# Limits to gap closure by oxidation with trapped water

Two silicon wafers enclose a uniform gap of height $g_0$, filled with water. The water oxidises silicon according to

$$\mathrm{Si}+2\,\mathrm{H_2O}\rightarrow \mathrm{SiO_2}+2\,\mathrm{H_2}.$$

Four premises define the model.

- The wafers are held so that reference planes deep in their silicon keep a fixed separation.
- The oxide expands along the wafer normal, with no lateral strain.
- The volumes per SiO₂ unit, Si atom and water molecule, $v_\mathrm{ox}$, $v_\mathrm{Si}$ and $v_\mathrm{w}$, are constants.
- Hydrogen leaves the gap before any new water enters. The section on retained hydrogen relaxes this premise.

## Volume balance for one filling

A full gap holds $g_0/v_\mathrm{w}$ water molecules per unit area. Let a share $y$ of them react, with $0\le y\le 1$. Two molecules are needed per SiO₂ unit, so the areal number of units formed is $N=y\,g_0/(2v_\mathrm{w})$. The reaction removes a silicon thickness $Nv_\mathrm{Si}$ and adds an oxide thickness $Nv_\mathrm{ox}$. Since the reference planes are fixed, the gap shrinks by the difference:

$$\frac{g_0-g_1}{g_0}=\varphi y,\qquad \varphi=\frac{v_\mathrm{ox}-v_\mathrm{Si}}{2v_\mathrm{w}} .$$

The largest closed fraction from one filling is therefore $\varphi$, reached at $y=1$.

The remaining water occupies a height $(1-y)g_0$ in a gap of height $(1-\varphi y)g_0$. The vacated height is $y(1-\varphi)g_0$, which is non-negative for $\varphi\le 1$. For $\varphi>1$ the solid and the remaining water would together need more room than the gap offers, and water would have to be expelled. The formulas below take $0<\varphi<1$.

The numerical model uses the assumed volumes $v_\mathrm{ox}=$ 45 Å³, $v_\mathrm{Si}=$ 20 Å³ and $v_\mathrm{w}=$ 30 Å³. They give $\varphi=$ 0.417.

## Dimensional analysis

Let $s$ be the total silicon thickness that the water can reach, and $\Delta$ the total reduction of the gap. The dimensional quantities are $\Delta$, $g_0$, $s$, $v_\mathrm{ox}$, $v_\mathrm{Si}$ and $v_\mathrm{w}$. In the continuum description, length and number of particles count as independent dimensions: the first three quantities are lengths, and the last three are volumes per particle. Six quantities with two independent dimensions form four dimensionless groups, so that

$$\frac{\Delta}{g_0}=\Phi\!\left(\frac{s}{g_0},\frac{v_\mathrm{ox}}{v_\mathrm{Si}},\frac{v_\mathrm{w}}{v_\mathrm{Si}};\,y,n\right),$$

where $n$ is the number of fillings. When silicon is in excess, $s$ drops out and $\Delta$ is proportional to $g_0$. The closed fraction is then independent of the gap height.

If particle number is instead treated as a pure number, the molecular length $\ell_\mathrm{w}=v_\mathrm{w}^{1/3}$ becomes available. The continuum premise is that each gap to be filled is higher than $\ell_\mathrm{w}$.

## Repeated filling

After each oxidation, edge water fills the vacated space. In every cycle a share $y$ of the water in the full gap reacts. With $q=\varphi y$, each cycle multiplies the gap by $1-q$, and

$$g_n=g_0(1-q)^n,\qquad C_n\equiv\frac{g_0-g_n}{g_0}=1-(1-q)^n .$$

The single-filling limit thus applies to the gap present at the start of each cycle. For one refill, $n=2$, the limit relative to the original gap is

$$C_2^{\max}=1-(1-\varphi)^2=\varphi(2-\varphi).$$

The second filling contributes $\varphi(1-\varphi)$, which is less than $\varphi$ because the second gap holds less water.

For complete conversion, the water consumed in all cycles, measured in original gap volumes, is $\sum_{k=0}^{n-1}(1-\varphi)^k=C_n/\varphi$. As $n\to\infty$ it tends to $1/\varphi$, or 2.40 gap volumes in the model. That is the water needed for full closure in the continuum description.

## Small and large closure per cycle

Expansion of $C_n$ for small $q$ gives

$$C_n=nq-\frac{n(n-1)}{2}q^2+O(q^3).$$

The leading term counts $n$ equal contributions. The correction accounts for the shrinking capacity of the gap. At the other end, $q\to1$, the open fraction is $1-C_n=(1-q)^n$. The small-$q$ line $nq$ meets the large-$q$ value 1 at

$$q_\times=\frac1n .$$

For two fillings $q_\times=1/2$. The model has $q\le\varphi<1/2$ and lies on the small side for every conversion $y$.

The plot below shows the closed fraction $C_n$ against the closure per cycle $q$ for one and two fillings, with the limiting forms $2q$ and 1 for $n=2$ joined at $q_\times=1/2$. The two-filling curve follows the line $2q$ at small $q$, passes below the corner and approaches 1 as $q\to1$. At the vertical line, which marks complete conversion in the model, the second filling raises the closed fraction from 0.417 to 0.660.

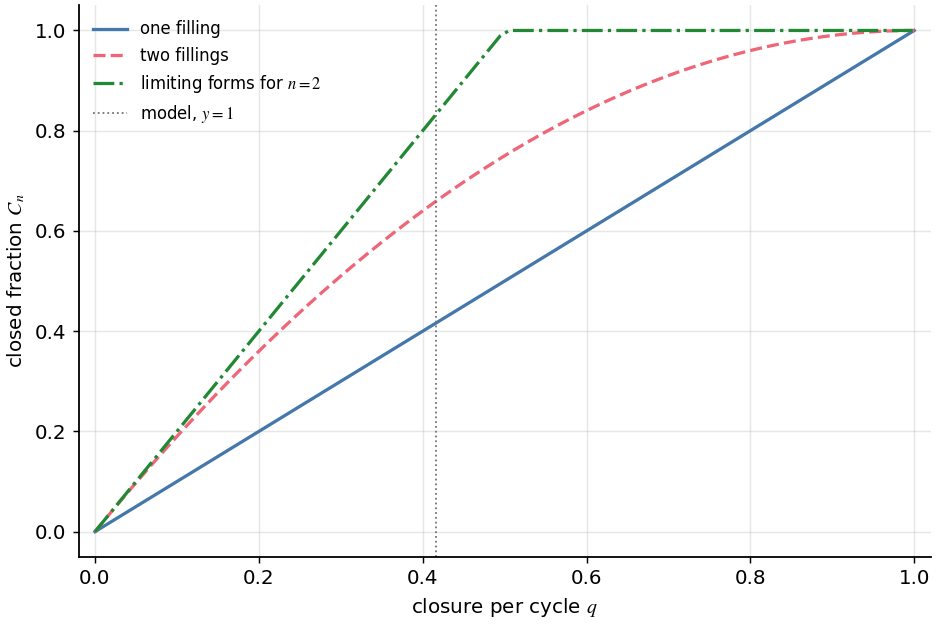

Near complete conversion, write $y=1-\epsilon$. Then

$$C_2=\varphi(2-\varphi)-2\varphi(1-\varphi)\epsilon-\varphi^2\epsilon^2 .$$

At small $y$, by contrast, $C_2=2\varphi y-\varphi^2y^2$. The crossover conversion $y_\times=1/(2\varphi)$ equals 1.20 in the model. It exceeds 1 and cannot be reached.

## Few and many fillings

Define $\kappa=-\ln(1-q)$, so that $C_n=1-e^{-\kappa n}$. The two regimes are

$$C_n=\kappa n-\tfrac12(\kappa n)^2+\dots\quad(\kappa n\ll1),\qquad C_n=1-e^{-\kappa n}\to1\quad(\kappa n\gg1).$$

The line $\kappa n$ reaches 1 at

$$n_\times=\frac1\kappa=\frac1q-\frac12+O(q).$$

For complete conversion the model gives $n_\times=$ 1.86. One filling lies below this crossover and two fillings lie above it.

The gap falls to the molecular length after

$$n_\mathrm{w}=\frac{\ln(g_0/\ell_\mathrm{w})}{\kappa}$$

cycles. This number grows logarithmically with the gap: doubling $g_0$ adds $\ln2/\kappa$, which is 1.29 cycles in the model at $y=1$.

## Molecular volumes

Take $n=2$ and $y=1$, and let $a=v_\mathrm{ox}-v_\mathrm{Si}$ be the net expansion per SiO₂ unit.

**Water volume.** For large $v_\mathrm{w}$ a gap holds few molecules, and

$$C_2=\frac{a}{v_\mathrm{w}}-\frac{a^2}{4v_\mathrm{w}^2}.$$

The lower end of the permitted range is $v_\mathrm{w}=a/2$, where $\varphi=1$. With $v_\mathrm{w}=(a/2)(1+\delta)$ the open fraction is

$$1-C_2=\left(\frac{\delta}{1+\delta}\right)^2=\delta^2-2\delta^3+\dots$$

The leading term $a/v_\mathrm{w}$ equals 1 at the crossover $v_\mathrm{w}=a$.

**Oxide volume.** For $v_\mathrm{ox}$ close to $v_\mathrm{Si}$, the same expression in $a$ applies, with $a/v_\mathrm{w}$ as the leading term. The upper end is $v_\mathrm{ox}=v_\mathrm{Si}+2v_\mathrm{w}$. Setting $v_\mathrm{ox}=v_\mathrm{Si}+2v_\mathrm{w}(1-\epsilon)$ leaves the open fraction $\epsilon^2$. The crossover is at $v_\mathrm{ox}=v_\mathrm{Si}+v_\mathrm{w}$.

**Silicon volume.** Let $b=v_\mathrm{ox}/(2v_\mathrm{w})$, with $b<1$ as in the model. Then

$$C_2=b(2-b)-(1-b)\frac{v_\mathrm{Si}}{v_\mathrm{w}}-\frac{v_\mathrm{Si}^2}{4v_\mathrm{w}^2}.$$

The first term is the limit of small $v_\mathrm{Si}$, and the second is its leading correction. As $v_\mathrm{Si}$ approaches $v_\mathrm{ox}$ from below, $C_2$ tends to $(v_\mathrm{ox}-v_\mathrm{Si})/v_\mathrm{w}$. Equating this line with $b(2-b)$ gives the crossover $v_\mathrm{Si}=v_\mathrm{ox}^2/(4v_\mathrm{w})$.

| Varied volume | Crossover (Å³) | Model value (Å³) |
|---|---:|---:|
| $v_\mathrm{w}$ | 25 | 30 |
| $v_\mathrm{ox}$ | 50 | 45 |
| $v_\mathrm{Si}$ | 16.9 | 20 |

In each row the other two volumes keep their model values.

## Silicon supply and gap height

Oxidising a silicon thickness $s$ completely yields an oxide thickness $s\,v_\mathrm{ox}/v_\mathrm{Si}$. The net expansion is $(v_\mathrm{ox}/v_\mathrm{Si}-1)s$. The cycles end early if the silicon is used up, so

$$\Delta=\min\!\left[g_0C_n,\left(\frac{v_\mathrm{ox}}{v_\mathrm{Si}}-1\right)s\right].$$

For small $s$ the closure is proportional to $s$; for large $s$ it is independent of $s$. Both branches hold without correction up to the crossover

$$s_\times=\frac{g_0C_n}{v_\mathrm{ox}/v_\mathrm{Si}-1}.$$

At fixed $s$ the same condition defines a crossover in gap height:

$$g_\times=\frac{(v_\mathrm{ox}/v_\mathrm{Si}-1)\,s}{C_n}.$$

Below $g_\times$ the closed fraction is $C_n$. Above it, the closed fraction falls as $1/g_0$. For an assumed silicon thickness $s=$ 20 nm and two complete cycles, $g_\times=$ 37.9 nm.

## Retained hydrogen at the refill

Let the first oxidation be complete, and let hydrogen occupy a share $\eta$ of the gap during the refill and the second oxidation. Water fills the share $1-\eta$ and reacts completely. The closed fraction becomes

$$C=1-(1-\varphi)\left[1-\varphi(1-\eta)\right]=\varphi(2-\varphi)-\varphi(1-\varphi)\eta .$$

At $\eta=0$ this is the two-filling limit. At $\eta=1$ it returns to $\varphi$, because no new water enters.

The first oxidation produces one H₂ molecule per water molecule, or $g_0/v_\mathrm{w}$ per unit area. Suppose a share $r$ stays in the gap as an ideal gas at temperature $T$ and pressure $p_\mathrm{H}$, where $p_\mathrm{H}$ is the pressure of the gas itself. Its volume per unit area is $r g_0k_\mathrm{B}T/(v_\mathrm{w}p_\mathrm{H})$. Division by the gap height $(1-\varphi)g_0$ gives

$$\eta=\frac{r}{r_\times},\qquad r_\times=(1-\varphi)\frac{p_\mathrm{H}v_\mathrm{w}}{k_\mathrm{B}T}\qquad(r\le r_\times).$$

For $r<r_\times$ the loss of closure is linear in $r$:

$$C=\varphi(2-\varphi)-\varphi\,\frac{r\,k_\mathrm{B}T}{v_\mathrm{w}p_\mathrm{H}} .$$

At $r=r_\times$ the gas fills the gap and blocks the refill. With an assumed temperature of 300 K and an assumed gas pressure of 10⁶ Pa, the model gives $r_\times=$ 0.00423. Under these premises, retaining this share of the hydrogen suffices to cancel the second filling.

## A 2 nm gap refilled once

The gap of 2 nm is filled, oxidised to completion, emptied of hydrogen, refilled from the edge and oxidised to completion again. Silicon is in excess. The table lists cumulative values for the model volumes.

| Quantity | After first oxidation | After second oxidation |
|---|---:|---:|
| Remaining gap (nm) | 1.17 | 0.681 |
| Closed height (nm) | 0.833 | 1.32 |
| Closed fraction of original gap | 0.417 | 0.660 |
| Silicon consumed (nm) | 0.667 | 1.06 |
| Oxide formed (nm) | 1.50 | 2.38 |

In each column the oxide formed minus the silicon consumed equals the closed height. Doubling the single-filling limit would give a closed fraction of 0.833; the quadratic term $-\varphi^2$ lowers it to 0.660.

The silicon crossover for the two cycles is $s_\times=$ 1.06 nm. The assumed thickness of 20 nm exceeds it, which confirms the excess of silicon.

The molecular length is $\ell_\mathrm{w}=$ 0.311 nm, below the remaining gap after both oxidations. Continued complete cycles would reach this length at $n_\mathrm{w}=$ 3.45, hence during the fourth cycle. One refill therefore leaves a gap of 0.681 nm in the model: the upper limit on closure is $\varphi$ for the first filling and $\varphi(2-\varphi)$ for both fillings together.